\section*{Error of the quasi-equilibrium coverage approximation}

The coverage of a precursor that adsorbs reversibly and then decomposes can be calculated in two ways. The steady-state (SS) calculation balances adsorption against both exits from the adsorbed state, desorption and reaction. The quasi-equilibrium (QE) calculation balances adsorption against desorption alone and then uses the resulting coverage in the reaction rate. We derive both coverages from one site balance, find the relative error of the second, and turn that error into conditions on pressure and exposure time.

\subsection*{Premises and conventions}

Let A denote the precursor molecule, $*$ a vacant surface site and $\mathrm{A}^{*}$ an intact adsorbed molecule. The mechanism consists of reversible molecular adsorption,
\begin{equation}
\mathrm{A(g)} + {*} \underset{k_d}{\overset{k_a}{\rightleftharpoons}} \mathrm{A}^{*},
\label{eq:ads}
\end{equation}
followed by a reaction that deposits an atom M and frees the site,
\begin{equation}
\mathrm{A}^{*} \xrightarrow{k_r} \mathrm{M(s)} + \text{ligands(g)} + {*}.
\label{eq:rxn}
\end{equation}
Five premises define the range of validity of the results.

\begin{enumerate}
\item The surface carries a fixed number $N_s$ of equivalent sites per unit area. A site is either vacant or occupied by one molecule, and the coverage $\theta$ is the occupied fraction.
\item A fraction $1-\theta$ of the arriving molecules strikes vacant sites, and each of these adsorbs with a coverage-independent probability $s_0$. All other arriving molecules return to the gas.
\item Adsorbed molecules do not interact. Each desorbs with probability $k_d$ per unit time and reacts with probability $k_r$ per unit time, so both processes are first order in $\theta$.
\item The reaction is irreversible and frees the site in the same step. The ligands enter the gas and do not readsorb, and the deposited atom offers a site equivalent to the one it covers.
\item The precursor is an ideal gas, and the arriving molecules have the Maxwell distribution at the surface temperature $T$. The partial pressure $p$ is the value at the surface. Both $p$ and $T$ are constant from time $t=0$ on.
\end{enumerate}

Rates are counted per site and fluxes per unit area. The constants $k_d$ and $k_r$ have the unit $\mathrm{s^{-1}}$, and $k_a$ has the unit $\mathrm{Pa^{-1}\,s^{-1}}$, so that $k_ap$, $k_d$ and $k_r$ are three frequencies that can be compared directly. All three are taken to be positive. The relative error of a quantity is its QE value divided by its SS value, minus one; a positive error is therefore an overestimate.

\subsection*{The site balance}

We first connect $k_a$ to the gas. The number density of the precursor is $p/(k_BT)$, where $k_B$ is the Boltzmann constant. Molecules with a velocity component $v>0$ toward the surface arrive at a rate proportional to $v$. Weighting $v$ with the Maxwell distribution for molecules of mass $m$ gives the impingement flux
\begin{equation}
\Phi=\frac{p}{k_BT}\sqrt{\frac{m}{2\pi k_BT}}\int_0^\infty v\,e^{-mv^2/(2k_BT)}\,dv
=\frac{p}{\sqrt{2\pi mk_BT}},
\label{eq:flux}
\end{equation}
where the integral equals $k_BT/m$. By premise 2 the adsorbing flux is $s_0\Phi(1-\theta)$. Dividing by $N_s$ gives the adsorption rate per site, $k_ap(1-\theta)$, with
\begin{equation}
k_a=\frac{s_0\Phi}{N_sp}=\frac{s_0}{N_s\sqrt{2\pi mk_BT}}.
\label{eq:ka}
\end{equation}

By premise 3 the desorption rate is $k_d\theta$ and the reaction rate is
\begin{equation}
r=k_r\theta .
\label{eq:rate}
\end{equation}
Each adsorption fills one site, each desorption empties one, and by premise 4 each reaction empties one as well. The coverage therefore obeys
\begin{equation}
\frac{d\theta}{dt}=k_ap\,(1-\theta)-k_d\theta-k_r\theta .
\label{eq:balance}
\end{equation}

\subsection*{The steady-state coverage}

Setting the derivative in Eq.~\eqref{eq:balance} to zero gives
\begin{equation}
k_ap\,(1-\theta_{\mathrm{SS}})=(k_d+k_r)\,\theta_{\mathrm{SS}} .
\label{eq:ssbal}
\end{equation}
Collecting the terms in $\theta_{\mathrm{SS}}$ on one side and dividing by their coefficient yields
\begin{equation}
\theta_{\mathrm{SS}}=\frac{k_ap}{k_ap+k_d+k_r},\qquad
1-\theta_{\mathrm{SS}}=\frac{k_d+k_r}{k_ap+k_d+k_r}.
\label{eq:ss}
\end{equation}

To see that the surface reaches this state, note that the right side of Eq.~\eqref{eq:balance} equals $-(k_ap+k_d+k_r)(\theta-\theta_{\mathrm{SS}})$. The deviation from $\theta_{\mathrm{SS}}$ thus decays at a rate proportional to itself, and from an initial coverage $\theta_0$ we obtain
\begin{equation}
\theta(t)=\theta_{\mathrm{SS}}+(\theta_0-\theta_{\mathrm{SS}})\,e^{-t/\tau},\qquad
\tau=\frac{1}{k_ap+k_d+k_r}.
\label{eq:transient}
\end{equation}
Every initial coverage relaxes to $\theta_{\mathrm{SS}}$. The steady state is the long-time solution of the mechanism, which makes it the reference against which the QE value is judged.

\subsection*{The quasi-equilibrium coverage}

The QE approximation treats step~\eqref{eq:ads} as if it were at equilibrium. It drops the reaction term from the site balance and requires
\begin{equation}
k_ap\,(1-\theta_{\mathrm{QE}})=k_d\,\theta_{\mathrm{QE}} .
\label{eq:qebal}
\end{equation}
Solving as before, and introducing the adsorption equilibrium constant $K=k_a/k_d$, gives the Langmuir isotherm
\begin{equation}
\theta_{\mathrm{QE}}=\frac{k_ap}{k_ap+k_d}=\frac{Kp}{1+Kp},\qquad
1-\theta_{\mathrm{QE}}=\frac{k_d}{k_ap+k_d}.
\label{eq:qe}
\end{equation}
The reaction is kept in the rate law, which becomes $r_{\mathrm{QE}}=k_r\theta_{\mathrm{QE}}$. If $\theta_{\mathrm{QE}}$ is inserted into the full balance~\eqref{eq:balance}, the adsorption and desorption terms cancel and leave $d\theta/dt=-k_r\theta_{\mathrm{QE}}$. A surface prepared at the QE coverage therefore loses molecules until it reaches $\theta_{\mathrm{SS}}$.

\subsection*{The coverage error}

The coverages in Eqs.~\eqref{eq:ss} and \eqref{eq:qe} have the same numerator, so their ratio is the inverse ratio of their denominators:
\begin{equation}
\frac{\theta_{\mathrm{QE}}}{\theta_{\mathrm{SS}}}
=\frac{k_ap+k_d+k_r}{k_ap+k_d}
=1+\frac{k_r}{k_ap+k_d}.
\label{eq:ratio}
\end{equation}
Subtracting one gives the central result,
\begin{equation}
\boxed{\;\varepsilon\equiv\frac{\theta_{\mathrm{QE}}}{\theta_{\mathrm{SS}}}-1=\frac{k_r}{k_ap+k_d}\;}
\label{eq:error}
\end{equation}
No expansion was made, so Eq.~\eqref{eq:error} holds for large errors as well as small ones. Because $\varepsilon$ is positive, the QE approximation overestimates the coverage. The factor $k_r$ cancels in the ratio $r_{\mathrm{QE}}/r_{\mathrm{SS}}$, so the deposition rate is overestimated by the same relative amount.

The error is a ratio of two times. Setting $k_r=0$ in Eq.~\eqref{eq:transient} shows that the adsorption step by itself relaxes in the time $\tau_0=1/(k_ap+k_d)$. The mean time an adsorbed molecule would wait for reaction, with desorption switched off, is $1/k_r$. Hence $\varepsilon=k_r\tau_0$: the error is small when the adsorption step restores its balance quickly compared with the time in which the reaction disturbs it. Adsorption and desorption both contribute to that restoration, and their frequencies add.

\subsection*{Fast desorption is sufficient but not necessary}

Choose a tolerance $\eta$ with $0<\eta<1$. By Eq.~\eqref{eq:error}, the requirement $\varepsilon\le\eta$ is equivalent to
\begin{equation}
k_ap+k_d\ \ge\ \frac{k_r}{\eta}.
\label{eq:criterion}
\end{equation}
Define the ratio of reaction to desorption as $D=k_r/k_d$, and call desorption fast when $D\le\eta$. With the vacant fraction from Eq.~\eqref{eq:qe}, the error factorizes as
\begin{equation}
\varepsilon=\frac{k_r}{k_d}\,\frac{k_d}{k_ap+k_d}=D\,(1-\theta_{\mathrm{QE}})=\frac{D}{1+Kp}.
\label{eq:factor}
\end{equation}

\paragraph{Sufficiency.} The vacant fraction is less than one, so Eq.~\eqref{eq:factor} gives $\varepsilon<D$. Fast desorption therefore keeps the error within the tolerance at every pressure.

\paragraph{Lack of necessity.} Dropping $k_d$ from the denominator of Eq.~\eqref{eq:error} gives a second bound, $\varepsilon<k_r/(k_ap)$, which does not contain the desorption constant. Any pressure with $k_ap\ge k_r/\eta$ meets the tolerance, however large $D$ is. Even in the limit $k_d\to0$, where adsorption is irreversible, the error tends to the finite value $k_r/(k_ap)$. In this limit a freed site is refilled in a mean time $1/(k_ap)$ and then stays occupied for a mean time $1/k_r$. When the first time is short compared with the second, $\theta_{\mathrm{SS}}$ is close to one, the value that the QE isotherm gives for $k_d\to0$.

\paragraph{What is necessary.} Let $b$ be the smaller of the two bounds $k_r/k_d$ and $k_r/(k_ap)$. The sum $k_ap+k_d$ exceeds its larger term and is at most twice that term, so
\begin{equation}
\frac{b}{2}\le\varepsilon<b .
\label{eq:bounds}
\end{equation}
Meeting the tolerance thus requires $b\le2\eta$. At least one of the two frequencies $k_ap$ and $k_d$ must reach $k_r/(2\eta)$, and it may be either one.

\paragraph{The pressure window.} By Eq.~\eqref{eq:factor}, the error falls monotonically with pressure, from $D$ as $p\to0$ to zero as $p\to\infty$. If $D>\eta$, the tolerance is violated at low pressure, and solving Eq.~\eqref{eq:criterion} for $p$ gives the window in which it is met:
\begin{equation}
p\ \ge\ p_\eta=\frac{1}{k_a}\left(\frac{k_r}{\eta}-k_d\right).
\label{eq:peta}
\end{equation}
Fast desorption is therefore necessary if the tolerance is to hold at all pressures together, although it is not necessary at a given pressure. Since $p$ is the local pressure, a surface exposed to a range of pressures meets the tolerance everywhere if it does so where the pressure is lowest.

\subsection*{The error in terms of the deposition flux}

The error can also be expressed without separate knowledge of $k_d$ and $k_r$. Each reaction deposits one atom, so the steady deposition flux is $J=N_sk_r\theta_{\mathrm{SS}}$. Define the reaction probability per impact as $\gamma=J/\Phi$. Equation~\eqref{eq:ka} gives $\Phi=N_sk_ap/s_0$, and with Eq.~\eqref{eq:ss} we find
\begin{equation}
\gamma=\frac{s_0k_r\theta_{\mathrm{SS}}}{k_ap}
=\frac{s_0k_r}{k_ap+k_d+k_r}
=s_0\,\frac{\varepsilon}{1+\varepsilon}.
\label{eq:gamma}
\end{equation}
The last form follows on dividing numerator and denominator by $k_ap+k_d$. Solving for the error gives
\begin{equation}
\varepsilon=\frac{\gamma}{s_0-\gamma}.
\label{eq:epsgamma}
\end{equation}
The QE coverage is thus accurate when deposition consumes a small share of the flux that an empty surface would adsorb. The rest of that flux returns to the gas, either by desorbing or by striking occupied sites, and these two paths correspond to the terms $k_d$ and $k_ap$ in Eq.~\eqref{eq:error}.

Multiplying $\theta_{\mathrm{QE}}$ in Eq.~\eqref{eq:qe} by $k_r$ gives the companion relation $r_{\mathrm{QE}}=\varepsilon\,k_ap$. For $\varepsilon>1$ the QE rate exceeds $k_ap$, the adsorption rate on an empty surface, so the approximation then predicts a steady consumption of more molecules than adsorption can supply.

\subsection*{An accurate coverage does not imply equilibrium}

Define the reversibility $z$ of the adsorption step as the desorption rate divided by the adsorption rate, so that $z=1$ at equilibrium. In the steady state, Eq.~\eqref{eq:ssbal} gives
\begin{equation}
z=\frac{k_d\theta_{\mathrm{SS}}}{k_ap\,(1-\theta_{\mathrm{SS}})}=\frac{k_d}{k_d+k_r}=\frac{1}{1+D}.
\label{eq:z}
\end{equation}
The pressure has cancelled. Raising $p$ reduces the coverage error but brings the adsorption step no closer to equilibrium.

The departure from equilibrium shows in the vacant fraction. Let $\delta$ be its relative error. Dividing the vacant fractions in Eqs.~\eqref{eq:qe} and \eqref{eq:ss} gives
\begin{equation}
1+\delta=\frac{1-\theta_{\mathrm{QE}}}{1-\theta_{\mathrm{SS}}}
=\frac{k_d\,(k_ap+k_d+k_r)}{(k_ap+k_d)(k_d+k_r)}=z\,(1+\varepsilon).
\label{eq:vac}
\end{equation}
In the fraction of rate constants, the numerator minus the denominator is $-k_ap\,k_r$. Therefore
\begin{equation}
\delta=-\frac{k_ap}{k_ap+k_d}\,\frac{k_r}{k_d+k_r}=-\theta_{\mathrm{QE}}\,(1-z).
\label{eq:delta}
\end{equation}
The QE approximation underestimates the vacant fraction, and the magnitude of this error grows with pressure toward $1-z=D/(1+D)$ while the coverage error shrinks.

The same error enters the reaction order $n=\partial\ln r/\partial\ln p$ at fixed temperature. Both rates have the form $r=k_rk_ap/(k_ap+B)$, with $B=k_d$ for QE and $B=k_d+k_r$ for SS. Differentiating the logarithm gives
\begin{equation}
n=1-\frac{k_ap}{k_ap+B}=1-\theta
\label{eq:order}
\end{equation}
in each case. The relative error of the predicted sensitivity to pressure is therefore $\delta$.

To find when both errors are small, insert $z=1/(1+D)$ into Eq.~\eqref{eq:vac} and solve for $D$, using $\delta=-|\delta|$:
\begin{equation}
D=\frac{\varepsilon+|\delta|}{1-|\delta|}.
\label{eq:both}
\end{equation}
If $\varepsilon$ and $|\delta|$ are both at most $\eta$, then $D\le2\eta/(1-\eta)$. Conversely, $D\le\eta$ keeps both below $\eta$, by Eqs.~\eqref{eq:factor} and \eqref{eq:delta}. A small $D$ is thus necessary and sufficient for the coverage and the vacant fraction to be accurate together.

Finally, dividing the numerator and denominator of $\theta_{\mathrm{SS}}$ by $k_d+k_r$, and using $k_a/(k_d+k_r)=zK$, gives
\begin{equation}
\theta_{\mathrm{SS}}=\frac{zKp}{1+zKp}.
\label{eq:shift}
\end{equation}
The steady-state coverage has the Langmuir form for every $D$, so a rate curve of that form does not establish equilibrium. Half coverage occurs at the pressure $(1+D)/K$ instead of $1/K$, and an equilibrium constant read from this point is too small by the factor $1+D$.

\subsection*{Finite exposure time}

For an exposure that starts on an empty surface, Eq.~\eqref{eq:transient} with $\theta_0=0$ gives $\theta(t)=\theta_{\mathrm{SS}}(1-e^{-t/\tau})$. The error of the QE coverage relative to this instantaneous coverage is
\begin{equation}
\frac{\theta_{\mathrm{QE}}}{\theta(t)}-1=\frac{1+\varepsilon}{1-e^{-t/\tau}}-1 .
\label{eq:errt}
\end{equation}
It decreases monotonically toward $\varepsilon$, so no finite exposure meets the tolerance if $\varepsilon\ge\eta$. If $\varepsilon<\eta$, requiring the right side to be at most $\eta$ gives $e^{-t/\tau}\le(\eta-\varepsilon)/(1+\eta)$. Taking logarithms yields
\begin{equation}
t\ \ge\ t_\eta=\tau\ln\frac{1+\eta}{\eta-\varepsilon}.
\label{eq:teta}
\end{equation}

\subsection*{Numerical illustration: a metal carbonyl on ruthenium}

Consider a model carbonyl precursor that deposits one Ru atom per molecule on a Ru surface at $T=400$~K and $p=1$~Pa, with a tolerance of $\eta=1$ percent. Step~\eqref{eq:rxn} releases the CO ligands and leaves a new Ru site, as premise 4 requires. We take Arrhenius forms with a common prefactor,
\begin{equation}
k_d=\nu\,e^{-E_d/(k_BT)},\qquad k_r=\nu\,e^{-E_r/(k_BT)}.
\label{eq:arrh}
\end{equation}
The assumed parameters are the prefactor $\nu=1 \times 10^{13}\ \mathrm{s^{-1}}$, the desorption barrier $E_d=1.1$~eV, the reaction barrier $E_r=1.0$~eV, the molecular mass $m=250$~amu, the site density $N_s=2 \times 10^{14}\ \mathrm{cm^{-2}}$ and the sticking probability $s_0=0.5$. All results below belong to this model and are not properties of a particular compound or of real ruthenium.

Equations~\eqref{eq:flux} and \eqref{eq:ka} give $\Phi=8.33 \times 10^{17}\ \mathrm{cm^{-2}\,s^{-1}}$ and $k_a=2080\ \mathrm{Pa^{-1}\,s^{-1}}$. Equation~\eqref{eq:arrh} gives $k_d=0.138\ \mathrm{s^{-1}}$ and $k_r=2.52\ \mathrm{s^{-1}}$, so $D=18.2$. Desorption is slower than reaction, and the fast-desorption condition fails. The reversibility is $z=0.0521$, which is the fraction of adsorbed molecules that leave intact.

The adsorption frequency, however, is $k_ap=2080\ \mathrm{s^{-1}}$. The coverages are $\theta_{\mathrm{QE}}=0.99993$ and $\theta_{\mathrm{SS}}=0.99873$, and Eq.~\eqref{eq:error} gives $\varepsilon=0.121$ percent, within the tolerance. The deposition flux is $J=5.02 \times 10^{14}\ \mathrm{cm^{-2}\,s^{-1}}$ and the reaction probability is $\gamma=6.03 \times 10^{-4}$, from which Eq.~\eqref{eq:epsgamma} returns the same error. The relaxation time is $\tau=0.479$~ms, and an initially empty surface comes within the tolerance after $t_\eta=2.27$~ms.

The table repeats the calculation at lower pressures with the same rate constants. The errors are given as fractions.

\begin{center}
\begin{tabular}{ccccc}
\hline
$p$ (Pa) & $\theta_{\mathrm{QE}}$ & $\theta_{\mathrm{SS}}$ & $\varepsilon$ & $\delta$ \\
\hline
$1 \times 10^{-5}$ & $0.1310$ & $0.0078$ & $15.8$ & $-0.124$ \\
$1 \times 10^{-4}$ & $0.6011$ & $0.0728$ & $7.26$ & $-0.570$ \\
$0.001$ & $0.9378$ & $0.4398$ & $1.13$ & $-0.889$ \\
$0.01$ & $0.9934$ & $0.8870$ & $0.120$ & $-0.942$ \\
$0.1$ & $0.9993$ & $0.9874$ & $0.0121$ & $-0.947$ \\
\hline
\end{tabular}
\end{center}

All five pressures lie below the threshold $p_\eta=0.121$~Pa of Eq.~\eqref{eq:peta}, and all five coverage errors exceed the tolerance. In the first three rows $\varepsilon>1$, so the QE rate there exceeds the adsorption rate on an empty surface. Half coverage occurs at $0.00127$~Pa in the steady state, against $6.64 \times 10^{-5}$~Pa on the QE isotherm.

At the working pressure of $1$~Pa the vacant fraction, and with it the reaction order, is $0.00127$ in the steady state but $6.64 \times 10^{-5}$ in the QE approximation, an error of $\delta=-94.8$ percent. In this model the QE approximation therefore misses the vacant fraction by far more than the tolerance, yet it gives the coverage and the deposition rate to $0.121$ percent, because adsorption refills the sites much faster than the reaction frees them.

The plot below shows $\varepsilon$ and $|\delta|$, as fractions, against pressure at $T=400$~K with the same rate constants. The coverage error stays close to the bound $D=18.2$ at low pressure, bends over near $p=1/K$ to follow the bound $k_r/(k_ap)$, and falls below the tolerance at $p_\eta=0.121$~Pa. The error of the vacant fraction moves the opposite way and levels off at $D/(1+D)=0.948$, so no pressure brings both errors within the tolerance.

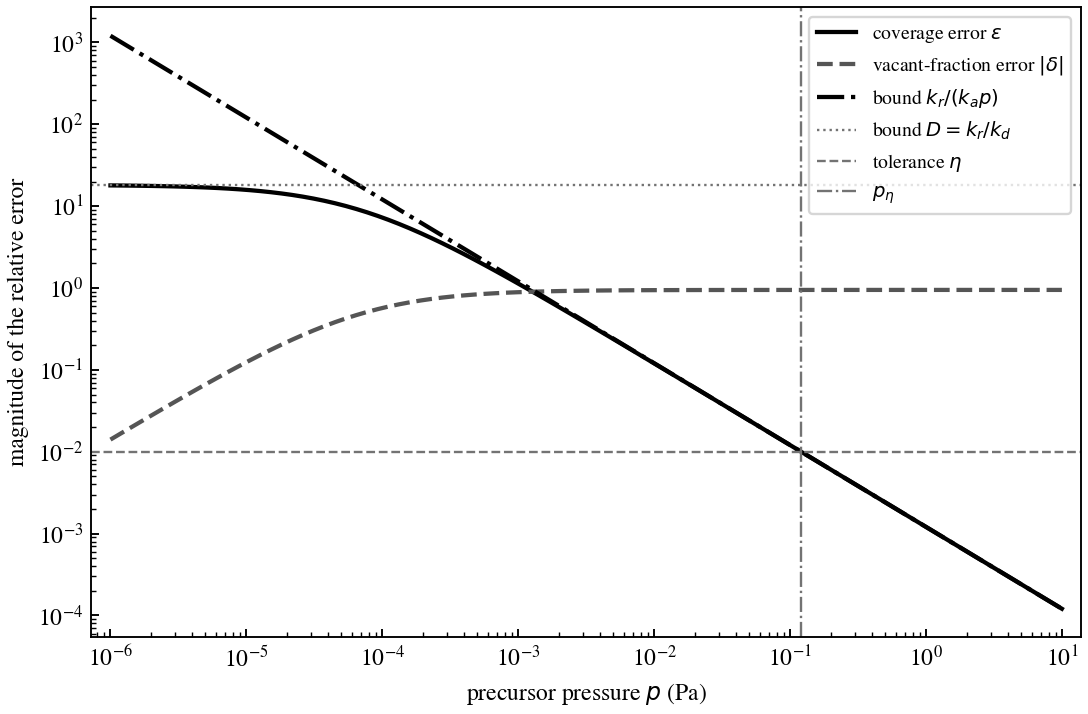

